I count the linearly independent spin functions of N electrons that have total spin S and one fixed projection M, and call their number f(N,S). I derive it twice, by counting spin products and by adding one electron at a time, and then carry it over to antisymmetric many-electron states.

1. Premises and conventions

Spin is measured in units of ħ. One electron has a two-dimensional spin space with an orthonormal basis α, β, on which

ŝz α = α/2,  ŝz β = −β/2,  ŝ₊β = α,  ŝ₋α = β,  ŝ₊α = ŝ₋β = 0.

The spin space of N electrons is the tensor product of N such spaces. A primitive product is a product of N factors, each α or β, with the i-th factor belonging to electron i. The 2^N primitive products form an orthonormal basis. For N = 0 I take a one-dimensional space on which all spin operators vanish. I impose no permutation symmetry on the spin space; antisymmetry enters in section 8.

The total spin operators Ŝz, Ŝ₊ and Ŝ₋ are the sums of the one-electron operators. The definitions give [ŝz,ŝ±] = ±ŝ± and [ŝ₊,ŝ₋] = 2ŝz, and operators of different electrons commute, so

[Ŝz,Ŝ±] = ±Ŝ±,  [Ŝ₊,Ŝ₋] = 2Ŝz.  (1)

Ŝz is Hermitian, and Ŝ₋ is the adjoint of Ŝ₊. With Ŝ± = Ŝx ± iŜy, the square of the total spin is Ŝ² = (Ŝ₊Ŝ₋ + Ŝ₋Ŝ₊)/2 + Ŝz². The second commutator in (1) turns this into

Ŝ² = Ŝ₋Ŝ₊ + Ŝz(Ŝz + 1) = Ŝ₊Ŝ₋ + Ŝz(Ŝz − 1).  (2)

Ŝ² commutes with Ŝz because each term in (2) does. To see that it commutes with Ŝ₊, I use the second form, then ŜzŜ₊ = Ŝ₊(Ŝz + 1), then the first form:

Ŝ²Ŝ₊ = Ŝ₊Ŝ₋Ŝ₊ + Ŝ₊(Ŝz + 1)Ŝz = Ŝ₊Ŝ².

The adjoint of this equation shows that Ŝ² commutes with Ŝ₋.

I need three kinds of subspace. V(N,M) is the eigenspace of Ŝz with eigenvalue M. K(N,M) consists of the vectors in V(N,M) that Ŝ₊ annihilates. E(N,S,M), for S ≥ 0, consists of the vectors in V(N,M) on which Ŝ² equals S(S + 1). My definition is

f(N,S) = dim E(N,S,S),

and section 3 shows that every projection from −S to S gives the same number. The binomial coefficient is C(N,k) = N!/[k!(N − k)!] for integers 0 ≤ k ≤ N, and zero for other integers k.

2. Counting primitive products

A primitive product with k factors β and N − k factors α is an eigenvector of Ŝz with M = (N − k)/2 − k/2 = N/2 − k. The possible projections therefore run from −N/2 to N/2 in unit steps, and the products with a given M are a basis of V(N,M). Such a product is fixed by choosing which k of the N positions hold β. Hence

W(N,M) ≡ dim V(N,M) = C(N, N/2 − M).  (3)

The symmetry C(N,k) = C(N, N − k) gives W(N,−M) = W(N,M). By the first commutator in (1), Ŝ₊ maps V(N,M) into V(N,M+1) and Ŝ₋ maps it into V(N,M−1).

3. Multiplets and their top members

For v in V(N,M), the expectation value of the second commutator in (1) reads

‖Ŝ₋v‖² = ‖Ŝ₊v‖² + 2M‖v‖².  (4)

If M < 0 and Ŝ₊v = 0, a nonzero v would make the right side negative, while the left side is a squared norm. Therefore

dim K(N,M) = 0 for M < 0.  (5)

On V(N,S), equation (2) says Ŝ² − S(S + 1) = Ŝ₋Ŝ₊. The operators Ŝ₋Ŝ₊ and Ŝ₊ annihilate the same vectors, because ⟨v|Ŝ₋Ŝ₊v⟩ = ‖Ŝ₊v‖². Thus E(N,S,S) = K(N,S) for S ≥ 0, and

f(N,S) = dim K(N,S).  (6)

I use (6) to extend f to arguments outside the physical range. It is zero for S < 0 by (5), and zero for S > N/2 by (3).

Next I find which eigenvalues Ŝ² can have. It is Hermitian and commutes with Ŝz, so each V(N,M) has a basis of its eigenvectors. I apply Ŝ₊ repeatedly to one of them. The eigenvalue of Ŝ² stays the same, while the projection rises by one at each step and cannot exceed N/2. There is therefore a last nonzero vector, and it lies in some K(N,S). By (5) this S is non-negative, and by (2) the eigenvalue is S(S + 1). So every eigenvalue has this form with

S = N/2, N/2 − 1, …, S₀,

where S₀ = 0 for even N and S₀ = 1/2 for odd N. I call these values admissible. They give distinct eigenvalues, since S(S + 1) increases for S ≥ 0.

For v in E(N,S,M), the two forms of (2) give

‖Ŝ₊v‖² = (S − M)(S + M + 1)‖v‖²,
‖Ŝ₋v‖² = (S + M)(S − M + 1)‖v‖².  (7)

The first coefficient is negative for M > S and the second for M < −S, so E(N,S,M) has dimension zero when |M| > S. For −S ≤ M ≤ S − 1, the number (S − M)(S + M + 1) is positive. By (2) it is the value both of Ŝ₋Ŝ₊ on E(N,S,M) and of Ŝ₊Ŝ₋ on E(N,S,M+1). Dividing Ŝ₊ by the square root of this number therefore gives a unitary map from the first space onto the second.

All 2S + 1 spaces with M = −S, …, S thus have the dimension f(N,S). Each vector of an orthonormal basis of K(N,S) is the top member of a multiplet of 2S + 1 states, generated from it by Ŝ₋, and f(N,S) is the number of these multiplets.

4. The dimension formula

Let S be admissible, and consider Ŝ₊ as a map from V(N,S) to V(N,S+1). Its kernel is K(N,S). I claim that its image is the whole of V(N,S+1).

Suppose that y in V(N,S+1) is orthogonal to the image. Then ⟨Ŝ₋y|v⟩ = ⟨y|Ŝ₊v⟩ = 0 for every v in V(N,S). Since Ŝ₋y itself lies in V(N,S), it follows that Ŝ₋y = 0. But (4) gives ‖Ŝ₋y‖² ≥ 2(S + 1)‖y‖², so y = 0, which proves the claim.

For a linear map between finite-dimensional spaces, the rank–nullity theorem says that the dimension of the kernel is that of the domain minus that of the image. With (3) and (6),

f(N,S) = W(N,S) − W(N,S+1)
= C(N, N/2 − S) − C(N, N/2 − S − 1).  (8)

To combine the two terms I put k = N/2 − S. For k ≥ 1 they have the common denominator k!(N − k + 1)!:

C(N,k) = (N − k + 1) N!/[k!(N − k + 1)!],
C(N,k−1) = k N!/[k!(N − k + 1)!].

The difference of the leading factors is N − 2k + 1 = 2S + 1, and N − k + 1 = N/2 + S + 1. Hence

f(N,S) = (2S + 1) N!/[(N/2 + S + 1)! (N/2 − S)!].  (9)

For k = 0, equation (8) gives 1 − 0 = 1 and equation (9) gives (N + 1)N!/(N + 1)! = 1, so this case is included. The right side of (9) is positive, so every admissible S occurs. The premises were N spins of one half and their full tensor-product space; no Hamiltonian was used.

5. Adding one electron

I now obtain f without using (8). For N ≥ 1, let Ĵz and Ĵ± be the total spin operators of the first N − 1 electrons, so that Ŝ₊ = Ĵ₊ + ŝ₊, with ŝ₊ acting on the last electron. Every x in V(N,S) has a unique decomposition

x = p⊗α + q⊗β,

with p in V(N−1,S−1/2) and q in V(N−1,S+1/2). Raising gives

Ŝ₊x = (Ĵ₊p + q)⊗α + (Ĵ₊q)⊗β.

Since α and β are independent, membership of x in K(N,S) is equivalent to the two conditions

Ĵ₊q = 0,  q = −Ĵ₊p.  (10)

By the first condition, the assignment x → q is a linear map from K(N,S) into K(N−1,S+1/2). I determine its kernel and its image for admissible S.

The kernel consists of the vectors with q = 0, for which (10) requires Ĵ₊p = 0. They are

x = u⊗α, with u in K(N−1,S−1/2).  (11)

I call (11) an up step, because it takes the spin from S − 1/2 to S.

For the image, take any w in K(N−1,J) with J = S + 1/2. Since Ĵ₊w = 0, the commutator (1) gives Ĵ₊Ĵ₋w = 2Jw. The choice p = −Ĵ₋w, q = 2Jw then satisfies both conditions (10). Because 2J > 0, every vector of K(N−1,S+1/2) occurs as a q, and the map is onto. For normalised w, the squared norm of this x is 2J + 4J² = 2J(2J + 1), so the normalised vector is

x = [2J w⊗β − (Ĵ₋w)⊗α]/√[2J(2J + 1)].  (12)

I call (12) a down step, because it takes the spin from S + 1/2 to S.

The rank–nullity theorem, applied to x → q, now gives

f(N,S) = f(N−1,S−1/2) + f(N−1,S+1/2).  (13)

The starting value is f(0,0) = 1. At S = 0 the first term is f(N−1,−1/2), which vanishes by (5). At S = N/2 the second term vanishes by (3). With these boundary values, (13) fixes each row N from the row before it.

6. The branching diagram

The branching diagram is the set of points (N,S) with admissible S, each joined to those of the points (N+1,S+1/2) and (N+1,S−1/2) that have non-negative spin. A path starts at (0,0) and advances along these links. Every path to (N,S) arrives from (N−1,S−1/2) or from (N−1,S+1/2). The number of paths therefore obeys (13), with the same starting and boundary values, and equals f(N,S).

Each path also specifies a vector: I apply (11) for each rising link and (12) for each falling link. These vectors are orthonormal, by induction on N. Two up steps from orthonormal vectors are orthonormal by inspection of (11). Two down steps from orthonormal vectors w and w′ are orthonormal because ⟨Ĵ₋w|Ĵ₋w′⟩ = 2J⟨w|w′⟩. The overlap of an up step with a down step is proportional to ⟨u|Ĵ₋w⟩ = ⟨Ĵ₊u|w⟩ = 0. Their number is f(N,S), so they form an orthonormal basis of K(N,S).

To solve the recursion, I define g(N,k) = C(N,k) − C(N,k−1). Pascal's rule, C(N,k) = C(N−1,k) + C(N−1,k−1), holds for N ≥ 1 and every integer k under my convention. Applying it to both terms gives

g(N,k) = g(N−1,k) + g(N−1,k−1).

With k = N/2 − S, the pair (N−1,k) belongs to the spin (N − 1)/2 − k = S − 1/2, and the pair (N−1,k−1) belongs to S + 1/2. This is the recursion (13).

The starting value is g(0,0) = 1. At S = 0 we have N = 2k, and the first term is

g(2k−1,k) = C(2k−1,k) − C(2k−1,k−1) = 0

by the symmetry of the binomial coefficients. At S = N/2 we have k = 0, and the second term is g(N−1,−1) = 0. Thus g and f share the recursion, the starting value and both boundary values. By induction on N they agree at every point of the diagram, which proves (8) and (9) a second time.

7. Two sum rules

The multiplets must fill the spin space. To confirm this from (8), I sum (2S + 1)[W(N,S) − W(N,S+1)] over the admissible S. For each S > S₀, the number W(N,S) appears with the net coefficient (2S + 1) − (2S − 1) = 2. The lowest term W(N,S₀) appears with coefficient 1 for even N and 2 for odd N. Since W(N,−M) = W(N,M), the sum counts each V(N,M) once, and

Σ (2S + 1) f(N,S) = 2^N.  (14)

A second rule follows from the trace of Ŝ². In the square of any Cartesian component of the total spin, a term involving two different electrons has zero trace, because each one-electron component is traceless. Each of the N remaining terms is 1/4 times the identity. The three components together give 3N·2^N/4. Evaluating the same trace in the basis of multiplets gives

Σ (2S + 1) S(S + 1) f(N,S) = 3N·2^N/4.  (15)

8. Antisymmetric states

Take n orthonormal spatial orbitals, labelled r = 1, …, n. The operator a†(r,σ) creates an electron in orbital r with spin σ = α or β, and the creation and annihilation operators obey the fermion anticommutation relations. The spin operators are

Ŝ₊ = Σ a†(r,α)a(r,β),
Ŝz = (1/2) Σ [a†(r,α)a(r,α) − a†(r,β)a(r,β)],

summed over r, with Ŝ₋ the adjoint of Ŝ₊. All three annihilate the vacuum |0⟩. The anticommutation relations give

[Ŝ₊,a†(r,β)] = a†(r,α),  [Ŝ₊,a†(r,α)] = 0,
[Ŝ₋,a†(r,α)] = a†(r,β),  [Ŝ₋,a†(r,β)] = 0.  (16)

The commutator of Ŝz with a†(r,σ) is that operator times +1/2 for α and −1/2 for β.

The pair operator a†(r,α)a†(r,β) commutes with Ŝz because the two projections cancel. It commutes with Ŝ₊ and Ŝ₋ because (16) produces the square of a creation operator, which is zero.

A configuration specifies which orbitals are doubly occupied, singly occupied and empty. Let it have d doubly occupied orbitals, with D the product of their pair operators, and N singly occupied orbitals r₁ < r₂ < … . Its determinants are

D a†(r₁,σ₁) a†(r₂,σ₂) … |0⟩,

with one creation operator for each singly occupied orbital. There are 2^N of them, and they are orthonormal and antisymmetric by construction.

To apply a spin operator, I commute it to the right until it meets the vacuum. It passes D unchanged. At each later factor it acts on the spin label as the one-electron operator of section 1 does. The factors keep their order, so no sign arises. The unitary map that sends this determinant to the primitive product σ₁σ₂… therefore preserves the action of Ŝz and Ŝ±. A configuration with N singly occupied orbitals contains f(N,S) multiplets of spin S, whatever its number of doubly occupied orbitals.

For Nₑ electrons in the n orbitals, N = Nₑ − 2d. I choose the doubly occupied orbitals in C(n,d) ways and then the singly occupied ones in C(n−d, Nₑ−2d) ways. The total number of multiplets of spin S is

G(S) = Σ C(n,d) C(n−d, Nₑ−2d) f(Nₑ−2d, S),  (17)

summed over the integers d ≥ 0 with 2d ≤ Nₑ, for Nₑ ≤ 2n.

The argument of sections 3 and 4 rests on the commutators (1), the adjoint relations and finite dimension, so it also applies to this whole Nₑ-electron space. A determinant of projection M has Nₑ/2 + M electrons of spin α and Nₑ/2 − M of spin β, and their orbitals are chosen independently. Subtracting the count at M = S + 1 from that at M = S gives

G(S) = C(n, Nₑ/2+S) C(n, Nₑ/2−S) − C(n, Nₑ/2+S+1) C(n, Nₑ/2−S−1).  (18)

A Hamiltonian on this space that commutes with Ŝz and Ŝ± also commutes with Ŝ² and with the unitary ladder maps of section 3. It therefore splits into blocks labelled by S and M. Each block has size G(S), and the 2S + 1 blocks of a given S have the same eigenvalues.

9. Illustration: six electrons on the dangling bonds of a divacancy

I take a model of a divacancy in a semiconductor. Each host atom has an assumed number of 4 bonded neighbours, and two atoms bonded to each other are removed. Each of them had 3 further bonds, so n = 6 bonds are left dangling. I assign one orbital to each and assume that these orbitals are orthonormal. I also assume that each bond supplies 1 electron, so that Nₑ = 6, and that all other electrons remain in doubly occupied orbitals. The counts below belong to this model.

First I consider the configuration with every dangling bond singly occupied, so that N = 6. By (3), the numbers of primitive products with M = 0, 1, 2, 3 are 20, 15, 6 and 1, and there is none with M = 4. Equation (8) gives the differences, and (9) gives the same values:

singlets: f(6,0) = 20 − 15 = 5
triplets: f(6,1) = 15 − 6 = 9
quintets: f(6,2) = 6 − 1 = 5
septets: f(6,3) = 1 − 0 = 1

The recursion (13), started from f(0,0) = 1, reaches them row by row:

f(1,1/2) = 1
f(2,0) = 1,  f(2,1) = 1
f(3,1/2) = 2,  f(3,3/2) = 1
f(4,0) = 2,  f(4,1) = 3,  f(4,2) = 1
f(5,1/2) = 5,  f(5,3/2) = 4,  f(5,5/2) = 1
f(6,0) = 5,  f(6,1) = 9,  f(6,2) = 5,  f(6,3) = 1

Listing the spin after each added electron, the singlet paths are

1/2, 0, 1/2, 0, 1/2, 0
1/2, 0, 1/2, 1, 1/2, 0
1/2, 1, 1/2, 0, 1/2, 0
1/2, 1, 1/2, 1, 1/2, 0
1/2, 1, 3/2, 1, 1/2, 0

As an independent check I build the matrix of Ŝ² from (2) in the basis of primitive products. Its eigenvalues S(S + 1) for S = 0, 1, 2, 3 have the multiplicities 5, 27, 25 and 7, each equal to (2S + 1) f(6,S). They add up to 64, as (14) requires, and both sides of (15) equal 288.

Now I allow all occupations of the dangling bonds. For d = 0, 1, 2, 3 there are 1, 30, 90 and 20 configurations, with 6, 4, 2 and 0 singly occupied orbitals. Equation (17), with the even rows above, gives

G(0) = 5 + 60 + 90 + 20 = 175
G(1) = 9 + 90 + 90 = 189
G(2) = 5 + 30 = 35
G(3) = 1

Equation (18) gives the same four numbers. Weighted with 2S + 1, they add up to the number of determinants, C(2n,Nₑ) = 924. For any Hamiltonian of this model that commutes with the total spin operators, the whole spectrum therefore follows from one singlet block of size 175, one triplet block of size 189, one quintet block of size 35 and one septet block of size 1.

Compared with the singly occupied configuration alone, the full set of occupations has 35 times as many singlets, 21 times as many triplets and 7 times as many quintets, but the same single septet. I plot both counts, f(6,S) and G(S), on a logarithmic scale for n = 6 and Nₑ = 6; in both, the triplets are the most numerous multiplets. The points from the recursion (13) and the sum (17) lie on the closed forms (9) and (18), which I continue between the admissible spins with the gamma function only to guide the eye.

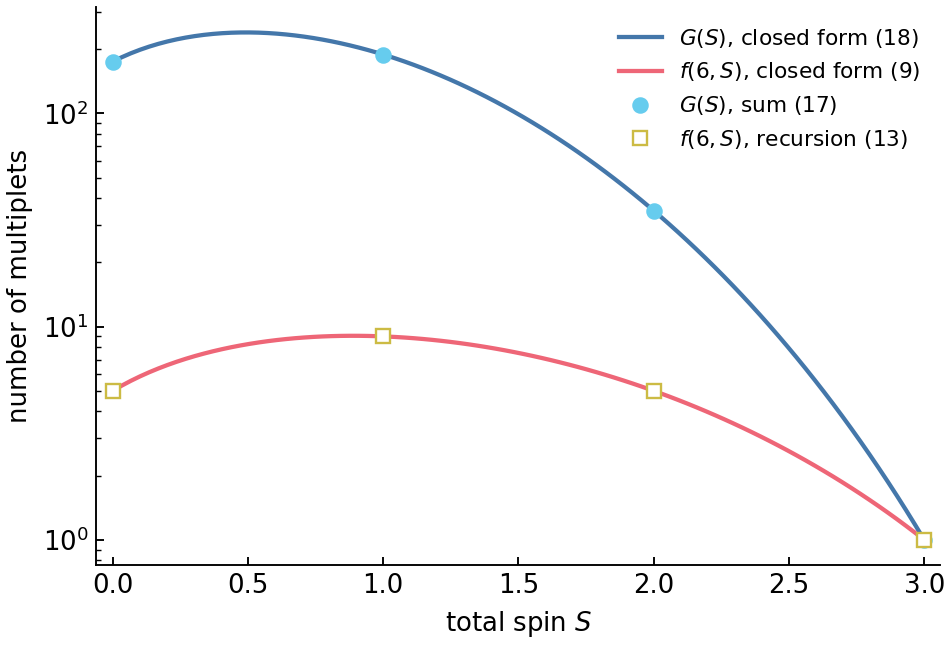

